# Which trench wall gets the thicker liner away from the wafer centre?

A titanium liner is deposited from a long strip source onto a stationary wafer. The strip has half-width $a$ = 125 mm and hangs at height $L$ = 250 mm, with its midline above the wafer centre. A trench runs parallel to the strip at offset $x$ = 70 mm from the point below the midline. The film on the flat field beside the trench is 20 nm thick. How thick is it at the top of each sidewall?

## Common ground: the model and its conventions

The premises are these.

- The strip is infinitely long, and every part of it emits at the same rate, $J$ atoms per unit area and time, with a cosine law. The emission per unit solid angle at angle $\theta$ from the strip's normal is $(J/\pi)\cos\theta$.
- Atoms fly in straight lines and stick where they first land.
- The trench is tiny compared with $L$ and $a-x$, and the film is thin compared with the trench width.
- The film has the same density on all surfaces. Its thickness, measured perpendicular to the local surface, is then proportional to the arrival rate.

The $x$ axis points from the wafer centre through the trench towards the wafer edge, with $0<x<a$. The $z$ axis points up to the source. A wall *faces* the direction of its surface normal, which points from the solid into the open trench. The subscript c marks the wall that faces the centre, and e marks the wall that faces the edge, that is, away from the centre.

Take a source element displaced from the trench by $u$ along $x$, $v$ along the strip and $L$ upwards. Its distance is $r=\sqrt{u^2+v^2+L^2}$. A receiving surface with unit normal $(n_x,0,n_z)$ gets from it

$$
dR=\frac{J}{\pi}\,\frac{L}{r}\,\frac{\max(0,\;n_xu+n_zL)}{r}\,\frac{du\,dv}{r^2}.
$$

The maximum removes source elements that lie behind the surface.

**Predict:** the integral over $v$ runs along the whole strip. Which power of $s=\sqrt{u^2+L^2}$ will it leave?

The substitution $v=s\tan t$ gives

$$
\int_{-\infty}^{\infty}\frac{dv}{(s^2+v^2)^2}=\frac{1}{s^3}\int_{-\pi/2}^{\pi/2}\cos^2t\,dt=\frac{\pi}{2s^3}.
$$

One thin line of the strip, of width $du$, therefore contributes

$$
dR=\frac{JL}{2}\,\frac{\max(0,\;n_xu+n_zL)}{(u^2+L^2)^{3/2}}\,du. \tag{1}
$$

For the flat field, $n_x=0$ and $n_z=1$. The strip spans $u=-(a+x)$ to $u=a-x$, so

$$
R_{\rm f}=\frac{J}{2}\left[\frac{a+x}{\sqrt{L^2+(a+x)^2}}+\frac{a-x}{\sqrt{L^2+(a-x)^2}}\right]. \tag{2}
$$

A vertical wall that sees the strip from directly overhead out to a sideways distance $b$ receives $J\,G(b)$, with

$$
G(b)=\frac{L}{2}\int_0^b\frac{w\,dw}{(w^2+L^2)^{3/2}}
=\frac12\left[1-\frac{L}{\sqrt{L^2+b^2}}\right]. \tag{3}
$$

The integrand is positive, so $G$ grows with $b$.

## A wrong attempt

> **Warning: this attempt is wrong, and so is its answer.** Read it with a pencil and mark the line where you would object.
>
> **W1.** Seen from the trench, the strip extends a distance $a+x$ towards the centre side and $a-x$ towards the edge side.
>
> **W2.** One wall sees the long part and the other sees the short part. Their rates are $J\,G(a+x)$ and $J\,G(a-x)$.
>
> **W3.** Atoms from the long part travel outwards and strike the wall at larger $x$. That is the outer wall of the trench, so it faces away from the wafer centre. Hence $R_{\rm e}=J\,G(a+x)$ and $R_{\rm c}=J\,G(a-x)$.
>
> **W4.** Dividing by the field rate (2) and multiplying by the field thickness gives 5.10 nm on the wall that faces away from the centre and 0.563 nm on the wall that faces the centre.
>
> **Wrong answer:** the wall that faces away from the centre has the thicker film, by a factor of 9.06.

## The symptom

A test at the centre does not expose the fault. At $x=0$ both extents equal $a$, and the two walls agree whichever way the labels are attached. The sum of the two wall thicknesses is no help either, because exchanging the labels leaves it unchanged. A useful test has to treat the two walls differently.

**Predict:** move the trench outwards until it lies directly below the edge of the strip, $x=a$. Which wall should then receive nothing?

At $x=a$ the whole strip lies at $u\le 0$, on the centre side of the trench. The wall that faces away from the centre has its back to every source element, so its rate must vanish.

The attempt says otherwise. Its formulas at $x=a$ become

$$
R_{\rm e}=J\,G(2a),\qquad R_{\rm c}=J\,G(0)=0 .
$$

With the present $a$ and $L$, the wall with its back to the source would collect 0.146 $J$, while the wall that looks at the source would collect nothing. This contradiction shows that the labels are exchanged.

## The faulty line

W1 and W2 are sound. So is the first sentence of W3: atoms from the long part do travel outwards and do strike the wall at larger $x$. The fault is in the next sentence:

> "That is the outer wall of the trench, so it faces away from the wafer centre."

The sentence confuses where a wall *stands* with where it *faces*.

**Predict:** stand in the middle of the trench and look towards the wafer edge. You see the wall at larger $x$. In which direction does its surface look?

It looks back at you, and so towards the wafer centre. The two descriptions pair up as follows.

| Position of the wall in the trench | Surface normal | The wall faces | Part of the strip in view |
|---|---|---|---|
| larger $x$, edge side | $-\hat{x}$ | the centre | $-(a+x)\le u<0$ |
| smaller $x$, centre side | $+\hat{x}$ | away from the centre | $0<u\le a-x$ |

## The mended derivation

This time the normal decides which part of the strip counts, and no wall is named by its position.

**Step 1: the wall that faces the centre.** Its normal has $n_x=-1$ and $n_z=0$. The numerator in (1) is $\max(0,-u)$, which is non-zero for $u<0$. With $w=-u$,

$$
R_{\rm c}=\frac{JL}{2}\int_0^{a+x}\frac{w\,dw}{(w^2+L^2)^{3/2}}
=\frac J2\left[1-\frac{L}{\sqrt{L^2+(a+x)^2}}\right].
$$

**Predict:** what changes for the other wall? Write down its limits of integration before you read on.

**Step 2: the wall that faces away from the centre.** Now $n_x=+1$, and the numerator is $\max(0,u)$. The range is $0<u\le a-x$, which gives

$$
R_{\rm e}=\frac J2\left[1-\frac{L}{\sqrt{L^2+(a-x)^2}}\right].
$$

At $x=a$ this rate is zero, as the symptom test demands.

**Step 3: the ratio.** The emission rate $J$ cancels:

$$
\boxed{\;\rho=\frac{R_{\rm c}}{R_{\rm e}}=
\frac{1-L/\sqrt{L^2+(a+x)^2}}{1-L/\sqrt{L^2+(a-x)^2}}\;} \tag{4}
$$

Since $a+x>a-x$ and $G$ grows with its argument, $\rho>1$ for $0<x<a$. **The thicker film is on the wall that faces the wafer centre.**

Step 3 compares the two wall rates, which are plotted here in units of $J$ against the offset $x$, with $a$ = 125 mm and $L$ = 250 mm held fixed. The rates are equal at $x=0$. As the trench moves outwards, $R_{\rm c}$ rises while $R_{\rm e}$ falls, reaching zero at $x=a$.

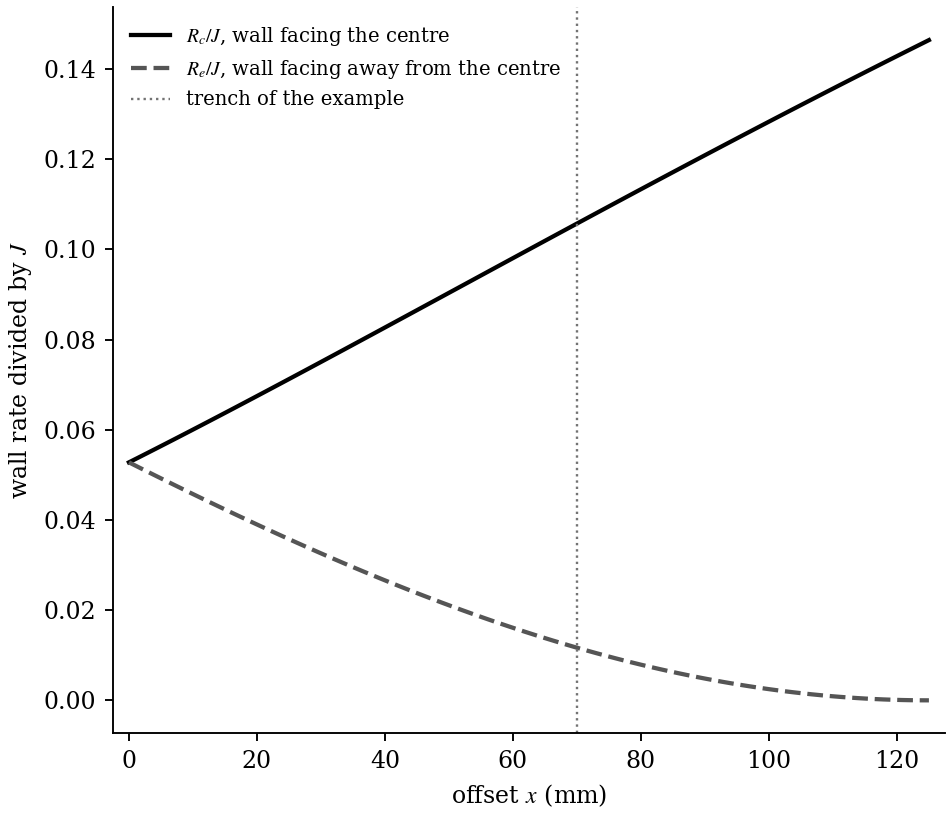

**Step 4: a check through the net flux.** For any number $u$, $\max(0,-u)-\max(0,u)=-u$. The difference of the wall rates is therefore one integral over the whole strip:

$$
R_{\rm c}-R_{\rm e}=-\frac{JL}{2}\int_{-(a+x)}^{a-x}\frac{u\,du}{(u^2+L^2)^{3/2}}
=\frac J2\left[\frac{L}{\sqrt{L^2+(a-x)^2}}-\frac{L}{\sqrt{L^2+(a+x)^2}}\right].
$$

The bracket is positive for $0<x<a$. On balance the atoms move outwards across the wafer, and they land on the wall that looks back at the centre.

**Step 5: the distant source.**

**Predict:** when $L\gg a$, does the asymmetry fade away?

Write $q=b/L$ and $S=\sqrt{1+q^2}$. Because $q^2=(S-1)(S+1)$,

$$
2G=1-\frac1S=\frac{q^2}{S(S+1)}.
$$

As $q\to0$, $S\to1$ and $2G\to q^2/2$. The factors of $L$ cancel in the ratio, leaving

$$
\rho\;\longrightarrow\;\left(\frac{a+x}{a-x}\right)^2\qquad (L\gg a). \tag{5}
$$

Both wall rates fall as the source recedes, but at fixed $x$ and $a$ their ratio does not tend to one. The factor $1/[S(S+1)]$ is smaller for the larger $q$, so at finite $L$ the ratio (4) lies below its limit (5).

## The numbers, with the right labels

Thickness follows from $t_{\rm wall}=t_{\rm f}\,R_{\rm wall}/R_{\rm f}$.

| Surface | Rate divided by $J$ | Film thickness (nm) |
|---|---|---|
| flat field | 0.415 | 20 |
| top of the wall facing the centre | 0.106 | 5.10 |
| top of the wall facing away from the centre | 0.0117 | 0.563 |

The ratio (4) is 9.06. The distant-source form (5) would give 12.6, which is 39 percent too high at this source height. That is a separate error from the exchanged labels, and it does not alter which wall is thicker.

## The size of the error

The slip keeps both thickness values and puts them on the wrong walls. Its size depends on the question asked.

**Thickness on one wall.** On the wall that faces away from the centre, the attempt predicts 5.10 nm instead of 0.563 nm. It is too high by 4.53 nm, or a factor of 9.06. On the wall that faces the centre it is too low by the same amount and the same factor.

**The thickness ratio.** The correct value of $t_{\rm e}/t_{\rm c}$ is $1/\rho$ = 0.110. The attempt gives $\rho$.

**Predict:** by what factor is the attempted ratio wrong: $\rho$, $2\rho$ or $\rho^2$?

It is $\rho/(1/\rho)=\rho^2$, which is 82.0 here.

**The position of the opening.** The film on the edge-side wall is thicker, so the midline of the remaining gap at the top moves towards the wafer centre by

$$
\frac{t_{\rm c}-t_{\rm e}}{2},
$$

which is 2.27 nm. The attempt predicts an equal shift towards the wafer edge. Its predicted midline is therefore misplaced by 4.53 nm.

**The field thickness to order.** Suppose the wall that faces away from the centre must carry 2 nm at its top.

**Predict:** will the attempt ask for too much deposition or too little?

The required field thickness is $t_{\rm req}R_{\rm f}/R_{\rm e}$, which is 71.1 nm. The attempt uses the larger rate in the denominator and asks for 7.85 nm. That is too little by the factor $\rho$. The comparison applies to a trench wide enough for the thicker of these films to remain thin beside its width.

## How far down is "the top"?

Let the trench have width $W$, and consider a point at depth $d\ll L$ on one wall. The opposite rim stands a distance $W$ away and $d$ higher. A ray clears it when its sideways distance per unit height is below $W/d$.

**Predict:** which wall loses part of its view first as $d$ increases?

At source height, the rim cuts off everything beyond the sideways distance $LW/d$. In (3), $b$ is replaced by the smaller of $b$ and $LW/d$. The wall that faces the centre depends on the more slanted rays, so it loses part of its view first:

- For $d\le WL/(a+x)$, neither wall is shaded by the opposite rim, and (4) applies. Here this means depths down to 1.28 $W$.
- For $d\ge WL/(a-x)$, both walls see the same sideways extent $LW/d$, and their rates are equal. Here this begins at 4.55 $W$.

For a trench deeper than $5W$, the same deposition gives these values.

| Depth $d/W$ | Wall facing the centre (nm) | Wall facing away (nm) | Ratio |
|---|---|---|---|
| 1 | 5.10 | 0.563 | 9.06 |
| 3 | 1.24 | 0.563 | 2.20 |
| 5 | 0.468 | 0.468 | 1 |

The exchanged labels thus cause their full error near the rim and no error in the deepest row.

## One last prediction

Move to a trench at the same distance on the opposite side of the wafer. Which wall has the thicker film now: the one whose normal points along $-\hat{x}$, as before, or the one whose normal points along $+\hat{x}$?

With the $x$ axis left in place, the offset changes sign. The extent in view of the $-\hat{x}$ wall becomes $a-|x|$, and that of the $+\hat{x}$ wall becomes $a+|x|$. The thicker film is now on the $+\hat{x}$ wall. On this side of the wafer, $+\hat{x}$ points towards the centre, so the rule keeps its form: **the wall that faces the centre sees more of the strip and receives the thicker film.**